# The slope of the dipole function when the fundamental is weak

**Student:** The lowest-order formulas make the fundamental transition moment of a diatomic molecule proportional to the slope of its dipole function. Then a vanishing slope removes the band, however strongly the function is curved. Which assumption forces that?

**Lecturer:** Follow the derivation. Take a non-rotating molecule of reduced mass $m$ in one electronic state. With $\xi=(r-r_e)/r_e$, its Dunham potential and dipole function are

$$V=\tfrac12 m\omega^2r_e^2\,\xi^2(1+a_1\xi+a_2\xi^2+\dots),\qquad \mu=\sum_i p_i\xi^i .$$

Define the wavenumbers $\omega_e=\omega/2\pi c$ and $B_e=h/(8\pi^2cmr_e^2)$, and assume that $g=2B_e/\omega_e=\hbar/(m\omega r_e^2)$ is small. Put $\xi=\sqrt g\,q$ and let $q$ run over the real line. In units of $\hbar\omega$,

$$H=-\tfrac12\frac{d^2}{dq^2}+\tfrac12q^2+\lambda q^3+\kappa q^4+\dots,\qquad \lambda=\tfrac12a_1\sqrt g,\quad \kappa=\tfrac12a_2g. \tag{1}$$

Substitution confirms that, to first order in $\lambda$, the normalised states with energies $\varepsilon_v=v+\tfrac12$ are

$$\begin{aligned}\psi_0&=\pi^{-1/4}e^{-q^2/2}\left[1-\lambda\left(q+\tfrac13q^3\right)\right],\\ \psi_1&=\sqrt2\left[q+\lambda(2-q^2)\right]\psi_0,\\ \psi_2&=\tfrac1{\sqrt2}\left[2q^2-1+\lambda(16q-4q^3)\right]\psi_0 .\end{aligned} \tag{2}$$

These expressions also fix the phases. Gaussian integrals give $\langle0|q|1\rangle=\langle0|q^2|2\rangle=1/\sqrt2$ and $\langle0|q|2\rangle=\lambda/\sqrt2$. The mean force vanishes in a stationary state, so $\langle v|q|v\rangle=-3\lambda\langle v|q^2|v\rangle=-3\lambda(v+\tfrac12)$. The moments $M_{0v}=\langle0|\mu|v\rangle$ and $\mu_v=\langle v|\mu|v\rangle$ are therefore, to lowest order,

$$\begin{aligned}M_{01}&=p_1\sqrt{g/2},\\ M_{02}&=\frac{g}{2\sqrt2}\,(2p_2+a_1p_1),\\ \mu_v&=p_0+g\left(v+\tfrac12\right)\left(p_2-\tfrac32a_1p_1\right).\end{aligned} \tag{3}$$

At this order the overtone vanishes at $p_2/p_1=-a_1/2$. With $\Delta=\mu_1-\mu_0$, eliminating $p_1$ and $p_2$ gives

$$M_{02}-\frac{\Delta}{\sqrt2}=2a_1\sqrt g\,M_{01}. \tag{4}$$

Suppose $\Delta$ is known with its sign, and the intensities supply $|M_{01}|$ and $|M_{02}|$. If none of the three terms in (4) is zero, just one of the four sign choices satisfies it.

**Student:** You assumed that $g$ is small. I heard nothing about the slope.

**Lecturer:** It entered when I kept one term in $M_{01}$. Reversing $q$ and $\sqrt g$ together leaves $H$ and $\mu$ unchanged and multiplies $\psi_v$ by $(-1)^v$. Hence $M_{01}$ contains odd powers of $\sqrt g$, while $M_{02}$ and $\Delta$ contain even powers. The next term of $M_{01}$ has order $g^{3/2}$, and parts of it carry $p_2$ and $p_3$ in place of $p_1$. Discarding those parts assumes

$$|p_1|\gg g|a_1p_2|,\qquad |p_1|\gg g|p_3|. \tag{5}$$

A small $g$ does not guarantee this when the slope is small too.

**Student:** How can $p_2$ contribute? It multiplies an even function, and the two states have opposite parity.

**Lecturer:** The cubic term in the potential mixes the parities. From (2), to first order,

$$\psi_0\psi_1=\sqrt{\frac2\pi}\,e^{-q^2}\left[q+\lambda\left(2-3q^2-\tfrac23q^4\right)\right].$$

Under the weight $e^{-q^2}/\sqrt\pi$, the averages of $q^2$, $q^4$ and $q^6$ are $1/2$, $3/4$ and $15/8$. The even part of the product integrates to zero, so $p_0$ drops out, but its second moment survives:

$$\langle0|q^2|1\rangle=\sqrt2\,\lambda\left(1-\tfrac94-\tfrac54\right)=-\frac{5\lambda}{\sqrt2}.$$

The odd part gives $\langle0|q^3|1\rangle=3/(2\sqrt2)$. Multiplied by $p_2g$ and $p_3g^{3/2}$ respectively, both elements contribute at order $g^{3/2}$.

**Student:** So does $p_1\sqrt g$ times the second-order change of $\langle0|q|1\rangle$. Your first-order states cannot supply that.

**Lecturer:** The Thomas–Reiche–Kuhn sum rule can. For a Hamiltonian of the form (1) it reads

$$\sum_n2(\varepsilon_n-\varepsilon_0)\,|\langle0|q|n\rangle|^2=1.$$

To first order, $q\psi_0$ is a combination of $\psi_0$, $\psi_1$ and $\psi_2$, so states with $n\ge3$ add nothing at order $g$. The state $n=2$ adds $2\lambda^2$.

For the level spacing, take the harmonic average of $\kappa q^4$ and add the element of $\lambda q^3$ between each harmonic state and its correction in (2). The two lowest levels shift by $\tfrac34\kappa-\tfrac{11}8\lambda^2$ and $\tfrac{15}4\kappa-\tfrac{71}8\lambda^2$. Thus $\varepsilon_1-\varepsilon_0=1+3\kappa-\tfrac{15}2\lambda^2$, and through order $g$

$$\langle0|q|1\rangle=\sqrt{\frac{1-2\lambda^2}{2(\varepsilon_1-\varepsilon_0)}}=\frac{1+gK}{\sqrt2},\qquad K=\tfrac{11}{16}a_1^2-\tfrac34a_2 .$$

Collecting the three contributions gives

$$M_{01}=\sqrt{\frac g2}\left[p_1+g\left(Kp_1-\tfrac52a_1p_2+\tfrac32p_3\right)\right]+O(g^{5/2}). \tag{6}$$

Relative to (3), the correction is

$$\eta=gK-\frac{5ga_1p_2}{2p_1}+\frac{3gp_3}{2p_1}. \tag{7}$$

Your term, $gK$, is independent of the slope. The other two grow as $1/p_1$ when the slope shrinks.

**Student:** Each still carries a factor $g$. How large are they for hydrogen iodide with a weak fundamental?

**Lecturer:** Take a model with the atomic masses 1.008 amu and 126.9 amu. Assume $\omega_e$ = 2300 cm⁻¹, $r_e$ = 1.6 Å, $a_1$ = −2.5 and $a_2$ = 4. For the dipole function assume, in debye (D), $p_1$ = −0.05 D, $p_2$ = 0.5 D and $p_3$ = −0.5 D. Set all higher coefficients of both series to zero. The numbers that follow belong to this model.

We get $B_e$ = 6.58 cm⁻¹ and $g$ = 0.00573. The three terms of (7) are, in order, 0.74%, -35.8% and 8.6%. The curvature term is the largest, and the sum is $\eta$ = -26.5%. The fundamental moment changes from −0.00268 D to −0.00197 D.

That size depends on the assumed dipole coefficients. At the ratio $p_2/p_1=-a_1/2$, where the lowest-order overtone vanishes, the curvature term would be $\tfrac54ga_1^2$, or 4.5%. The last two terms of (7) would cancel at $p_3=\tfrac53a_1p_2$, which is −2.08 D.

**Student:** With a first correction that large, why should I trust (6)?

**Lecturer:** Compare it with a calculation that makes no expansion in $g$. Diagonalising the model's Hamiltonian (1) in the lowest 30 harmonic states gives these moments.

| Moment | Lowest order (3), in D | Diagonalisation, in D | Change from (3) |
|---|---|---|---|
| $M_{01}$ | −0.00268 | −0.00203 | -24.2% |
| $M_{02}$ | 0.00228 | 0.00206 | -9.4% |
| $\Delta$ | 0.00179 | 0.00202 | 13.0% |

Equation (6) differs from the diagonalised $M_{01}$ by 3.0%. It removes more than four fifths of the error of the lowest-order formula.

**Student:** Then my vanishing band has moved to another slope.

**Lecturer:** Yes. By (6), the fundamental vanishes at

$$p_1^*=\frac{g\,(5a_1p_2-3p_3)}{2(1+gK)},$$

which is −0.0135 D in the model. For a slope between $p_1^*$ and zero, (6) gives $M_{01}$ and $p_1$ opposite signs.

Does the zero also move when we make no expansion in $g$? The plot shows $M_{01}$ against $p_1$ from (3), from (6) and from the diagonalisation, with the model's potential, $p_2$ = 0.5 D and $p_3$ = −0.5 D held fixed. The line from (3) passes through the origin, while the other two lie close together above it and cross zero at or near $p_1^*$, so the band survives at zero slope.

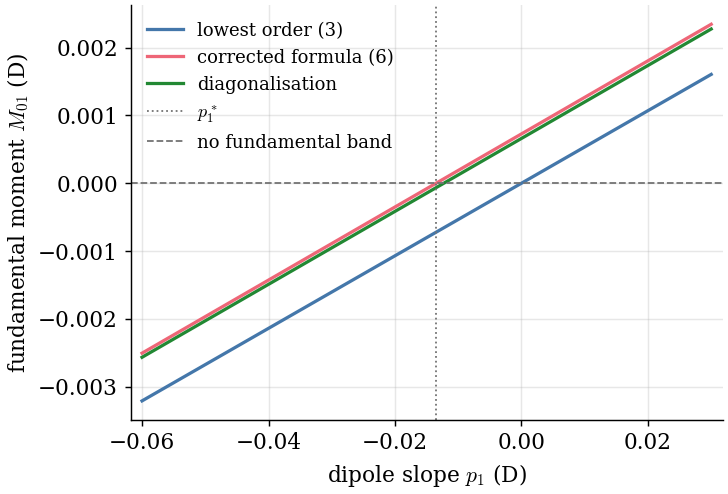

**Student:** That threatens the sign test. You obtained (4) from the very formula you have just corrected.

**Lecturer:** It has a second derivation. Multiplying out the states (2) gives, to first order in $\lambda$ and at every $q$,

$$\sqrt2\,\psi_0\psi_2-\left(\psi_1^2-\psi_0^2\right)=4\sqrt2\,\lambda\,\psi_0\psi_1 .$$

Multiply by $\mu$ and integrate, and (4) follows without any use of (5). The test therefore concerns the sign of $M_{01}$ itself. Passing from there to the sign of $p_1$ requires (6).

The second-order parts of the states leave a remainder of order $g^2p_2$ in (4). When $p_1$ is of order $gp_2$, the right side has that order too, so we must check the test in the model. With the diagonalised moments the left side is 6.33 × 10⁻⁴ D and the right side is 7.68 × 10⁻⁴ D. The true signs leave a mismatch of 1.35 × 10⁻⁴ D, and the best of the other three choices leaves 0.00140 D. Here the smallest mismatch still selects the true signs.

**Student:** Can the same three data then give me the corrected slope?

**Lecturer:** They need one more input. To first order in $\lambda$, (4) ties them together, so they provide two independent combinations of $p_1$, $p_2$ and $p_3$. A further datum must supply the third.

In the model, reading the diagonalised $M_{01}$ through (3) gives an apparent slope of −0.0379 D. Reading it through (6), with the model's $p_2$ and $p_3$, gives −0.0511 D, against the assumed −0.05 D.